# The invariant lower bound on the Boys spread

## Conventions

Let $\phi_1,\dots,\phi_N$ be orthonormal spatial orbitals, real or complex, each with finite $\langle r^2\rangle$. They span a space $V$. The projectors onto $V$ and onto its orthogonal complement are

$$P=\sum_{i=1}^N|\phi_i\rangle\langle\phi_i|,\qquad Q=1-P .$$

In a closed-shell determinant, $V$ is the occupied space or a part of it. Every orbital sum counts each spatial orbital once, without a factor 2 for spin.

The Cartesian components of $\mathbf r$ are $x_\alpha$, with $\alpha=x,y,z$. The **projected position operators** are $X_\alpha=Px_\alpha P$, also written $X,Y,Z$. On $V$ they are Hermitian $N\times N$ matrices with elements $(X_\alpha)_{ij}=\langle\phi_i|x_\alpha|\phi_j\rangle$.

Orbital $i$ has the centroid $\bar{\mathbf r}_i=\langle\phi_i|\mathbf r|\phi_i\rangle$ and the spread $\sigma_i^2=\langle\phi_i|r^2|\phi_i\rangle-|\bar{\mathbf r}_i|^2$. The **Boys spread** is

$$\Omega=\sum_{i=1}^N\sigma_i^2 ,$$

and the Boys orbitals are an orthonormal basis of $V$ that minimises it. A sum over $i\ne j$ runs over ordered pairs, so each pair enters twice. The notation $|\langle\phi_i|\mathbf r|\phi_j\rangle|^2$ stands for $\sum_\alpha|(X_\alpha)_{ij}|^2$.

## Problem 1. What orbital mixing leaves unchanged

Mix the orbitals with a unitary matrix, $\phi'_j=\sum_i\phi_iU_{ij}$. Show that $P$ and the Hartree–Fock energy are unchanged, and find the part of $\Omega$ that can depend on $U$.

**Solution.** Since $UU^\dagger=1$,

$$P'=\sum_{i,k}(UU^\dagger)_{ik}\,|\phi_i\rangle\langle\phi_k|=P .$$

The closed-shell determinant acquires one factor $\det U$ for each spin. Because $|\det U|=1$, this is a phase, and the energy and the density are unchanged.

The second moments add up to a trace over $V$,

$$T=\sum_i\langle\phi_i|r^2|\phi_i\rangle=\operatorname{Tr}(Pr^2P),$$

which is fixed by $P$. Therefore

$$\Omega=T-\sum_i|\bar{\mathbf r}_i|^2 .\tag{1}$$

Minimising the spread is the same as maximising the sum of the squared centroid distances from the origin.

## Problem 2. Splitting the spread

Separate $x_\alpha\phi_i$ into its parts inside and outside $V$, and use this to write $\Omega$ as a sum of two non-negative terms.

**Solution.** The two parts are orthogonal, so their squared norms add:

$$\langle\phi_i|x_\alpha^2|\phi_i\rangle=\|Qx_\alpha\phi_i\|^2+\|Px_\alpha\phi_i\|^2=\|Qx_\alpha\phi_i\|^2+\sum_j|(X_\alpha)_{ji}|^2 .$$

The term $j=i$ is the square of the centroid component, which the definition of $\sigma_i^2$ subtracts. Summing over $\alpha$ leaves

$$\sigma_i^2=\sum_\alpha\|Qx_\alpha\phi_i\|^2+\sum_{j\,(\ne i)}|\langle\phi_j|\mathbf r|\phi_i\rangle|^2 .\tag{2}$$

With $Q^\dagger Q=Q$, the squared norm is $\|Qx_\alpha\phi_i\|^2=\langle\phi_i|x_\alpha Qx_\alpha|\phi_i\rangle$, and its sum over $i$ is a trace over $V$. Hence

$$\Omega=\Omega_I+\tilde\Omega,\tag{3}$$

$$\Omega_I=\sum_\alpha\operatorname{Tr}\big[Px_\alpha(1-P)x_\alpha P\big],\qquad \tilde\Omega=\sum_{i\ne j}|\langle\phi_i|\mathbf r|\phi_j\rangle|^2 .$$

Both terms are sums of squares. The first measures how far multiplication by a coordinate carries the orbitals out of $V$. The second measures how strongly it couples different orbitals within $V$.

## Problem 3. The lower bound

Show that $\Omega_I$ depends neither on the basis of $V$ nor on the origin, and that it is strictly positive. Express it through integrals within $V$, and state when $\Omega=\Omega_I$.

**Solution.** Inserting $Q=1-P$ in the trace gives

$$\Omega_I=T-\sum_\alpha\operatorname{Tr}X_\alpha^2 .\tag{4}$$

The dipole and second-moment integrals of the $N$ orbitals therefore suffice to evaluate it. A change of basis sends $X_\alpha$ to $U^\dagger X_\alpha U$, which preserves $\operatorname{Tr}X_\alpha^2$, and $T$ is invariant by Problem 1. A shift of the origin replaces $x_\alpha$ by $x_\alpha-a_\alpha$, and $Q(x_\alpha-a_\alpha)P=Qx_\alpha P$ because $QP=0$. Neither operation changes $\Omega_I$.

Suppose that $\Omega_I=0$. Then $Qx\phi_i=0$ for every $i$, so multiplication by $x$ maps the finite-dimensional space $V$ into itself and has a normalised eigenfunction there. But $(x-\lambda)\phi=0$ forces $\phi$ to vanish wherever $x\ne\lambda$, so that its norm is zero. This contradiction proves $\Omega_I>0$.

Subtracting (4) from (1) gives a second form of the remainder,

$$\tilde\Omega=\sum_\alpha\operatorname{Tr}X_\alpha^2-\sum_i|\bar{\mathbf r}_i|^2 .\tag{5}$$

Since $\tilde\Omega\ge0$ by (3), every orthonormal basis of $V$ obeys

$$\Omega\ge\Omega_I>0 .$$

Equality $\Omega=\Omega_I$ holds if and only if every off-diagonal element of every $X_\alpha$ vanishes in that basis.

## Problem 4. One dimension

For orbitals that depend on a single coordinate $x$, find the Boys orbitals and the minimum spread.

**Solution.** There is now a single Hermitian matrix $X$. By the spectral theorem it has an orthonormal eigenbasis in $V$:

$$PxP\,\phi_i=\lambda_i\phi_i .$$

In this basis $X_{ij}=\lambda_i\delta_{ij}$, so $\tilde\Omega=0$ and $\Omega=\Omega_I$. The eigenfunctions of $PxP$ reach the bound, and the eigenvalues are their centroids.

Conversely, a minimising basis must have $\tilde\Omega=0$ and so must diagonalise $X$. If the eigenvalues are distinct, the Boys orbitals are thus unique up to phases and order. By (2), the spread of each is $\sigma_i^2=\|Qx\phi_i\|^2$.

## Problem 5. A one-dimensional example

Let $V$ be spanned by the lowest $N$ harmonic-oscillator states $\chi_0,\dots,\chi_{N-1}$. With the oscillator length $b$, they satisfy

$$x\chi_n=b\left(\sqrt{\tfrac n2}\,\chi_{n-1}+\sqrt{\tfrac{n+1}2}\,\chi_{n+1}\right).$$

Find $\Omega$ in this basis, the bound $\Omega_I$ and the centroids of the Boys orbitals. Write out the orbitals for $N=3$.

**Solution.** Each $\chi_n$ has centroid zero and $\langle x^2\rangle=\|x\chi_n\|^2=(n+\tfrac12)b^2$. The sum over $n$ gives $\Omega=N^2b^2/2$.

For $n<N-1$ the function $x\chi_n$ lies in $V$. For the highest state, $Qx\chi_{N-1}=b\sqrt{N/2}\,\chi_N$. Hence

$$\Omega_I=\tfrac12Nb^2 ,$$

and localisation lowers the spread by a factor $N$.

The matrix $X$ is tridiagonal. Expanding $D_N(t)=\det(t-X/b)$ along its last row gives

$$D_{n+1}=tD_n-\tfrac n2D_{n-1},\qquad D_0=1,\quad D_1=t .$$

This is the recurrence of $2^{-n}H_n(t)$, where $H_n$ are the Hermite polynomials with $H_1=2t$. The centroids are therefore $b$ times the zeros of $H_N$.

For $N=3$ they are $0$ and $\pm b\sqrt{3/2}$, with the eigenfunctions

$$\phi_0=\frac{\sqrt2\,\chi_0-\chi_2}{\sqrt3},\qquad \phi_\pm=\frac{\chi_0}{\sqrt6}\pm\frac{\chi_1}{\sqrt2}+\frac{\chi_2}{\sqrt3}.$$

Each contains $\chi_2$ with weight $\tfrac13$, so each has the spread $\|Qx\phi\|^2=\tfrac13\cdot\tfrac32b^2=\tfrac12b^2$. The three spreads add up to $\Omega_I=\tfrac32b^2$.

## Problem 6. Three dimensions

Prove that the bound is reached if and only if $PxP$, $PyP$ and $PzP$ commute. Show how the projection can spoil the commutation of $x$ and $y$, and give a class of spaces in which it does not.

**Solution.** If a basis has $\Omega=\Omega_I$, then by Problem 3 all three matrices are diagonal in it. Diagonal matrices commute, and a vanishing commutator vanishes in every basis. Conversely, commuting Hermitian matrices have a common orthonormal eigenbasis, and in that basis $\tilde\Omega=0$.

If the matrices do not commute, the bound cannot be approached arbitrarily closely either. The spread is a continuous function of $U$ on the compact group of unitary $N\times N$ matrices, so it takes its minimum $\Omega_{\min}$ at some basis. In that basis $\tilde\Omega>0$, and therefore $\Omega_{\min}>\Omega_I$.

To evaluate the commutator, write $PxPyP=PxyP-PxQyP$ and subtract the same expression with $x$ and $y$ exchanged. The terms with $xy=yx$ cancel:

$$[X,Y]=PyQxP-PxQyP .$$

The commutator is thus built from the parts of $x\phi_i$ and $y\phi_i$ outside $V$, the same functions whose squared norms enter $\Omega_I$.

Now let $V=V_x\otimes V_y\otimes V_z$ be a product of spaces of functions of one coordinate each. Then $X$, $Y$ and $Z$ act on different factors and commute. Products of the one-dimensional eigenfunctions of Problem 4 reach the bound.

## Problem 7. The projected position operators of an sp shell

Let $V$ be spanned by four orbitals centred at the origin,

$$s=\frac{R_s(r)}{\sqrt{4\pi}},\qquad p_\alpha=\sqrt{\frac3{4\pi}}\,R_p(r)\,\frac{x_\alpha}{r},$$

with real radial functions normalised as $\int_0^\infty R^2r^2\,dr=1$. Find $X_\alpha$, the commutators and $\Omega_I$.

**Solution.** The coordinate $x_\alpha$ is odd under inversion, so its $s$–$s$ and $p$–$p$ elements vanish. The element $\langle s|x_\alpha|p_\beta\rangle$ vanishes for $\alpha\ne\beta$ by reflection of $x_\alpha$. For $\alpha=\beta$, the angular average of $x_\alpha^2/r^2$ is $\tfrac13$, which leaves one dipole integral:

$$d=\langle s|x_\alpha|p_\alpha\rangle=\frac1{\sqrt3}\int_0^\infty R_sR_p\,r^3\,dr .$$

The projected operators are

$$X_\alpha=d\,\big(|s\rangle\langle p_\alpha|+|p_\alpha\rangle\langle s|\big).\tag{6}$$

Multiplying two of them gives $XY=d^2|p_x\rangle\langle p_y|$. The angular momentum $L_z=-i\hbar(x\partial_y-y\partial_x)$ acts as $L_zp_x=i\hbar p_y$ and $L_zp_y=-i\hbar p_x$, and it annihilates $s$ and $p_z$. On $V$, therefore,

$$[X,Y]=d^2\big(|p_x\rangle\langle p_y|-|p_y\rangle\langle p_x|\big)=\frac{i\,d^2}{\hbar}L_z ,\tag{7}$$

and the other two commutators follow by cyclic permutation. By Problem 6, an sp shell with $d\ne0$ does not reach the bound.

Each $X_\alpha$ has the eigenvalues $d,-d,0,0$, so $\operatorname{Tr}X_\alpha^2=2d^2$. Equation (4) gives

$$T=\langle r^2\rangle_s+3\langle r^2\rangle_p,\qquad \Omega_I=T-6d^2 .\tag{8}$$

In the atomic basis $s,p_x,p_y,p_z$ all centroids are zero, so $\Omega=T$ and $\tilde\Omega=6d^2$.

## Problem 8. The smallest spread of an sp shell

Take $d\ne0$.

(a) Minimise $\Omega$ over all unitary mixings, complex ones included, and find every minimiser.

(b) Compare the result with the eigenfunctions of $PzP$ and with trigonal hybrids.

(c) Find an upper limit on $\Omega_{\min}/\Omega_I$ that holds for any radial functions with finite second moments.

**Solution.** (a) Write the mixed orbitals as $\phi_i=c_is+\mathbf v_i\cdot\mathbf p$, where $\mathbf p=(p_x,p_y,p_z)$, and call $w_i=|c_i|^2$ the $s$ weight. Normalisation gives $|\mathbf v_i|^2=1-w_i$. The $c_i$ form a row of a unitary matrix, so $\sum_iw_i=1$.

From (6), the centroid is

$$\bar{\mathbf r}_i=2d\,\operatorname{Re}(c_i^*\mathbf v_i),\qquad\text{so that}\qquad|\bar{\mathbf r}_i|^2\le4d^2w_i(1-w_i).$$

Equality holds when $c_i^*\mathbf v_i$ is real. The four weights sum to one, which implies $\sum_iw_i(1-w_i)=\tfrac34-\sum_i(w_i-\tfrac14)^2$. Equation (5) then becomes

$$\tilde\Omega\ge3d^2+4d^2\sum_{i=1}^4\left(w_i-\tfrac14\right)^2 ,\tag{9}$$

with equality for every real mixing.

To obtain $\tilde\Omega=3d^2$, all weights must equal $\tfrac14$ and all $c_i^*\mathbf v_i$ must be real. Choose the phases so that $c_i=\tfrac12$. Then $\mathbf v_i=\tfrac{\sqrt3}2\mathbf n_i$ with real unit vectors $\mathbf n_i$, and

$$\phi_i=\tfrac12s+\tfrac{\sqrt3}2\,\mathbf n_i\cdot\mathbf p,\qquad \bar{\mathbf r}_i=\tfrac{\sqrt3}2\,d\,\mathbf n_i .$$

Orthogonality requires $\tfrac14+\tfrac34\,\mathbf n_i\cdot\mathbf n_j=0$, or $\mathbf n_i\cdot\mathbf n_j=-\tfrac13$. The four directions point to the corners of a regular tetrahedron, at mutual angles of 109.5°. One such set is $\sqrt3\,\mathbf n_i=(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$, $(-1,-1,1)$. The minimisers are therefore the tetrahedral $sp^3$ hybrids, in any orientation, and

$$\Omega_{\min}=\Omega_I+3d^2=T-3d^2 .\tag{10}$$

The remainder can also be read from the off-diagonal elements. Equation (6) gives $\langle\phi_i|\mathbf r|\phi_j\rangle=\tfrac{\sqrt3}4d\,(\mathbf n_i+\mathbf n_j)$, whose square is $d^2/4$ for $i\ne j$. The twelve ordered pairs add up to $3d^2$.

(b) Consider a real basis in which $m$ orbitals share the $s$ function equally and the others are pure $p$ functions. Inserting these weights in (9) gives

$$\tilde\Omega=\left(2+\frac4m\right)d^2 .\tag{11}$$

The functions $(s\pm p_z)/\sqrt2$, $p_x$ and $p_y$ diagonalise $PzP$ and have $m=2$. They remove the $z$ part of $\tilde\Omega$ but leave $2d^2$ in each of the $x$ and $y$ parts, for a total of $4d^2$.

The trigonal hybrids $s/\sqrt3+\sqrt{2/3}\,\mathbf n_i\cdot\mathbf p$ have three directions in the $xy$ plane with $\mathbf n_i\cdot\mathbf n_j=-\tfrac12$. Together with $p_z$ they form a basis with $m=3$ and $\tilde\Omega=\tfrac{10}3d^2$. Both bases lie above the tetrahedral value $3d^2$.

(c) Apply the Cauchy–Schwarz inequality to the radial integral $\sqrt3\,d$, attaching the factor $r$ first to $R_s$ and then to $R_p$. This gives $3d^2\le\langle r^2\rangle_s$ and $3d^2\le\langle r^2\rangle_p$. By (8), $T\ge12d^2$ and $\Omega_I\ge6d^2$. Equation (10) then yields

$$1<\frac{\Omega_{\min}}{\Omega_I}\le\frac32 .$$

## Problem 9. The filled sp shell of F⁻

Model the $1s^22s^22p^6$ determinant of F⁻ with the normalised Slater radial functions

$$R_1=2\zeta_c^{3/2}e^{-\zeta_cr},\qquad R_2=\sqrt{\tfrac43\zeta^5}\;r\,e^{-\zeta r}.$$

The exponents are assumed parameters of the model: $\zeta_c$ = 8.7 $a_0^{-1}$ for the core and $\zeta$ = 2.4 $a_0^{-1}$ for the valence shell, where $a_0$ is the Bohr radius. Use $R_1$ for $1s$ and $R_2$ for $2p$, and obtain $2s$ by orthogonalising $R_2$ to $R_1$. Let $V$ be the valence shell, so that the $1s$ orbital lies in the range of $Q$ and is not mixed.

Find the bound, the minimum spread and the gap between them.

**Solution.** Every integral follows from $\int_0^\infty r^ne^{-\kappa r}dr=n!/\kappa^{n+1}$. The overlap of the two radial functions is

$$S=\int_0^\infty R_1R_2\,r^2\,dr=\frac{8\sqrt{3\zeta_c^3\zeta^5}}{(\zeta_c+\zeta)^4},$$

and the valence radial functions are $R_p=R_2$ and $R_s=(R_2-SR_1)/\sqrt{1-S^2}$.

With the weight $r^2dr$, the required radial moments are

$$\langle R_2|r|R_2\rangle=\frac5{2\zeta},\qquad\langle R_2|r^2|R_2\rangle=\frac{15}{2\zeta^2},\qquad\langle R_1|r^2|R_1\rangle=\frac3{\zeta_c^2},$$

$$\langle R_1|r|R_2\rangle=\frac{4S}{\zeta_c+\zeta},\qquad\langle R_1|r^2|R_2\rangle=\frac{20S}{(\zeta_c+\zeta)^2}.$$

They combine to

$$d=\frac1{\sqrt{3(1-S^2)}}\left[\frac5{2\zeta}-\frac{4S^2}{\zeta_c+\zeta}\right],\qquad\langle r^2\rangle_p=\frac{15}{2\zeta^2},$$

$$\langle r^2\rangle_s=\frac1{1-S^2}\left[\frac{15}{2\zeta^2}-\frac{40S^2}{(\zeta_c+\zeta)^2}+\frac{3S^2}{\zeta_c^2}\right].$$

The assumed exponents give $S$ = 0.209, $d$ = 0.606 $a_0$, $\langle r^2\rangle_s$ = 1.35 $a_0^2$ and $\langle r^2\rangle_p$ = 1.30 $a_0^2$. The commutator (7) has nonzero elements of magnitude $d^2$ = 0.367 $a_0^2$, so no basis of this shell reaches the bound.

Equations (8) and (11) give the spreads of the model:

| Basis of the valence shell | $\tilde\Omega$ | $\Omega$ in $a_0^2$ | $\Omega$ in Å² | $\Omega/\Omega_I$ |
|---|---|---|---|---|
| Atomic orbitals | $6d^2$ | 5.25 | 1.47 | 1.72 |
| Eigenfunctions of $PzP$ | $4d^2$ | 4.52 | 1.27 | 1.48 |
| Trigonal hybrids and $p_z$ | $\tfrac{10}3d^2$ | 4.28 | 1.20 | 1.40 |
| Tetrahedral hybrids (minimum) | $3d^2$ | 4.15 | 1.16 | 1.36 |
| Bound $\Omega_I$ (not reached) | 0 | 3.05 | 0.855 | 1 |

The four Boys orbitals have equal $s$ weights and hence equal spreads. Each has its centroid at $\sqrt3\,d/2$ = 0.278 Å from the nucleus and a root-mean-square radius of $\sqrt{\Omega_{\min}/4}$ = 0.539 Å about that centroid.

The effect of the core on the ratio follows from setting $S=0$, which omits the orthogonalisation. Then $d^2=25/(12\zeta^2)$ and $T=30/\zeta^2$, so

$$\Omega_I=\frac{35}{2\zeta^2},\qquad\Omega_{\min}=\frac{95}{4\zeta^2},\qquad\frac{\Omega_{\min}}{\Omega_I}=\frac{19}{14}.$$

This ratio, 1.357, is independent of $\zeta$. With the orthogonalisation it is 1.360, a change of less than one percent.

In this model of F⁻, localisation removes half of the remainder $\tilde\Omega=6d^2$ of the atomic orbitals. The other half, $3d^2$ = 1.10 $a_0^2$, survives every unitary mixing because $PxP$, $PyP$ and $PzP$ do not commute, and it puts the minimum spread 36% above the invariant bound.

The spread $\Omega$ is compared with the bound $\Omega_I$ for real bases in which one orbital has the $s$ weight $w$ and the other three share the rest equally, at $\zeta_c$ = 8.7 $a_0^{-1}$ and $\zeta$ = 2.4 $a_0^{-1}$. By (9), $\Omega=\Omega_I+3d^2+\tfrac{16}3d^2(w-\tfrac14)^2$, a parabola that runs from the trigonal hybrids and $p_z$ at $w=0$ to the atomic orbitals at $w=1$. Its lowest point, 4.15 $a_0^2$ for the tetrahedral hybrids at $w=\tfrac14$, stays well above the bound of 3.05 $a_0^2$.

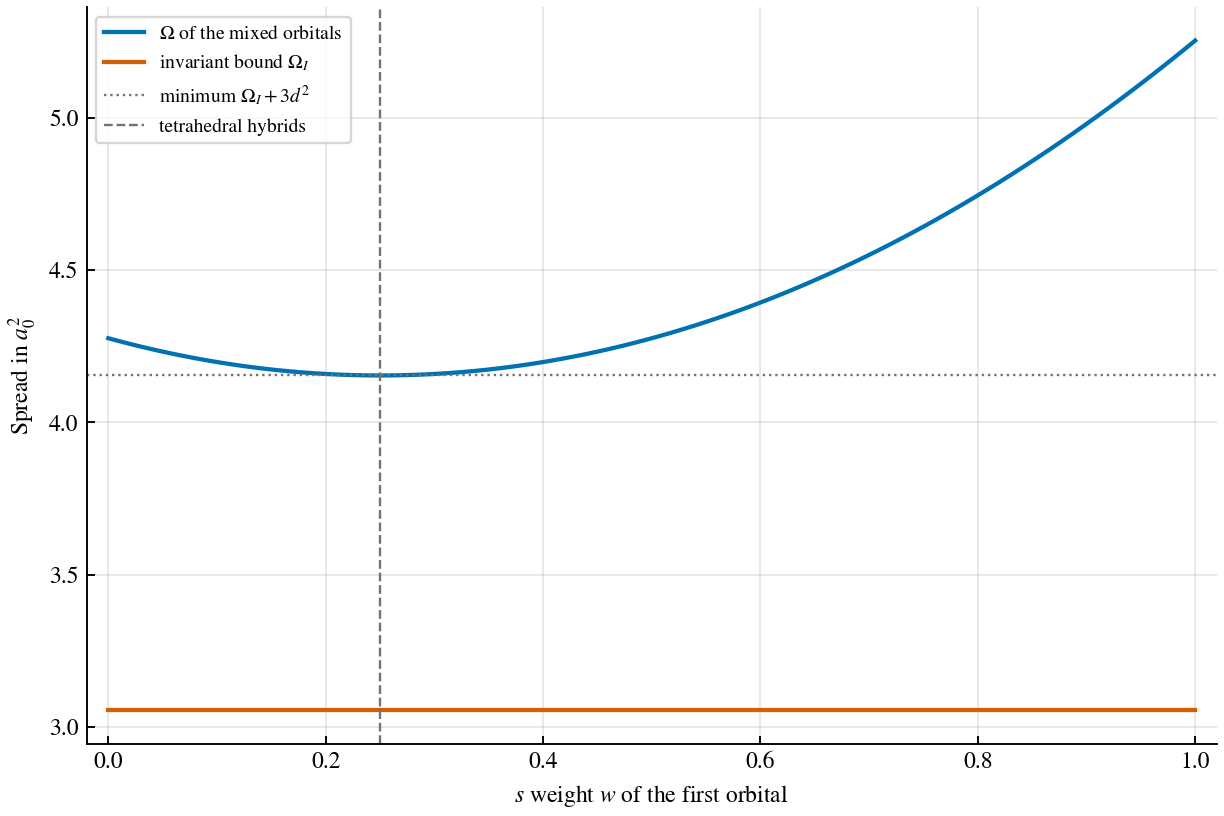

